Popping of an implanted resist crust: the assumption of pure bending

Where the assumption enters

Model the carbonised crust over a long resist line as a plate strip of clear width w and thickness t, clamped along both edges, with vacuum outside. Trapped solvent loads it uniformly with its vapour pressure p; the resist core carries no load. We use linear plate theory without stretching or shear deformation, and let the crust break when the tensile stress of that theory reaches the fracture stress σf. Forces and moments are per unit line length.

With bending stiffness D, the outward deflection u obeys D d⁴u/dx⁴ = p, with u = du/dx = 0 at x = 0 and x = w. Hence u = px²(w − x)²/(24D), and the bending moment is

M = D d²u/dx² = p(w² − 6wx + 6x²)/12.

Its magnitude peaks at the edges, at pw²/12, where it puts the inner face in tension. Each edge also passes a shear force pw/2 to its support. With an in-plane tension N, the peak stress is

σ = 6M/t² + N/t = pw²/(2t²) + N/t.  (1)

The assumption of pure bending sets N = 0, so the crust breaks at

p₁ = 2σf t²/w².

Take a pure liquid solvent of negligible volume, with ideal vapour, constant molar vaporisation heat L and boiling point Tb at pressure p₀. Integrating the Clausius–Clapeyron equation d(ln p)/dT = L/(RT²), with R the gas constant, gives the popping temperature T₁:

1/T₁ = 1/Tb − (R/L) ln(p₁/p₀).  (2)

Dropping the assumption

Let crust of the same thickness also cover both sidewalls of a square core, w wide and w high. The walls are clamped to a rigid substrate and joined to the roof by rigid corners.

Roof and walls then have equal spans and loads. Their end moments and shear forces exert equal and opposite torques on each corner, so the corners do not rotate. All three strips remain clamped, and M is unchanged.

The pressure, however, pushes the walls apart. Each wall passes its edge shear pw/2 to the roof, which carries it as tension: N = pw/2. The roof pulls on the walls with the same force. Equation (1) becomes

σ = [pw²/(2t²)](1 + t/w),

and the breaking pressure falls to

p₂ = p₁/(1 + t/w).

Putting p₂ in place of p₁ in equation (2) gives the corrected popping temperature T₂:

1/T₂ = 1/T₁ + (R/L) ln(1 + t/w).  (3)

To first order in t/w,

T₂ − T₁ ≈ −(RT₁²/L)(t/w).  (4)

Size for a narrow line with a thick crust

Take a model line with w = 250 nm and t = 50 nm. Assume σf = 20 MPa, L = 40 kJ/mol and Tb = 400 K at p₀ = 100 kPa.

Pure bending gives p₁ = 1.60 MPa and T₁ = 519.8 K. With the tension, p₂ = 1.33 MPa, which is 16.7% lower, and T₂ = 509.8 K. Popping thus sets in 10.0 K earlier; the first-order formula (4) gives 11.2 K.

For a square core of side 1000 nm under the same crust, equation (3) lowers the popping temperature by 1.6 K. In this model, pure bending overestimates the temperature a line can withstand, and by more for the narrow line.

The drop in popping temperature, T₁ − T₂, is plotted against the width w of the square core, with t = 50 nm and the same σf, L and Tb. It falls from 10.0 K for the narrow line to 1.6 K at w = 1000 nm. The first-order formula (4) lies above the full result from equation (3) and approaches it as t/w becomes small.

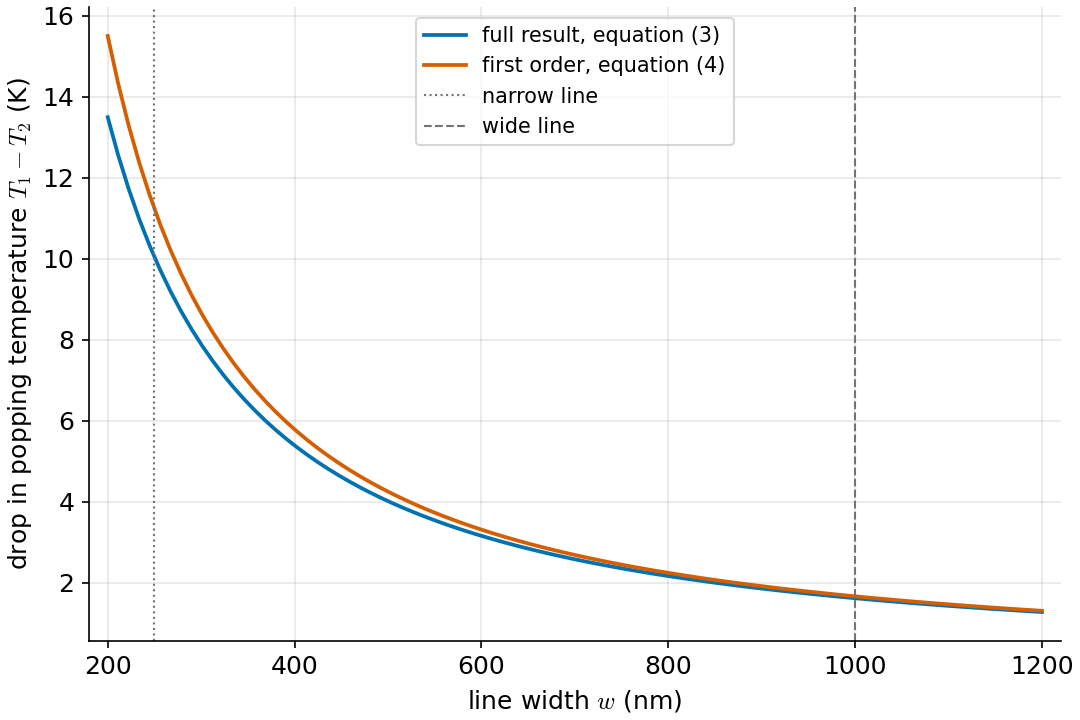

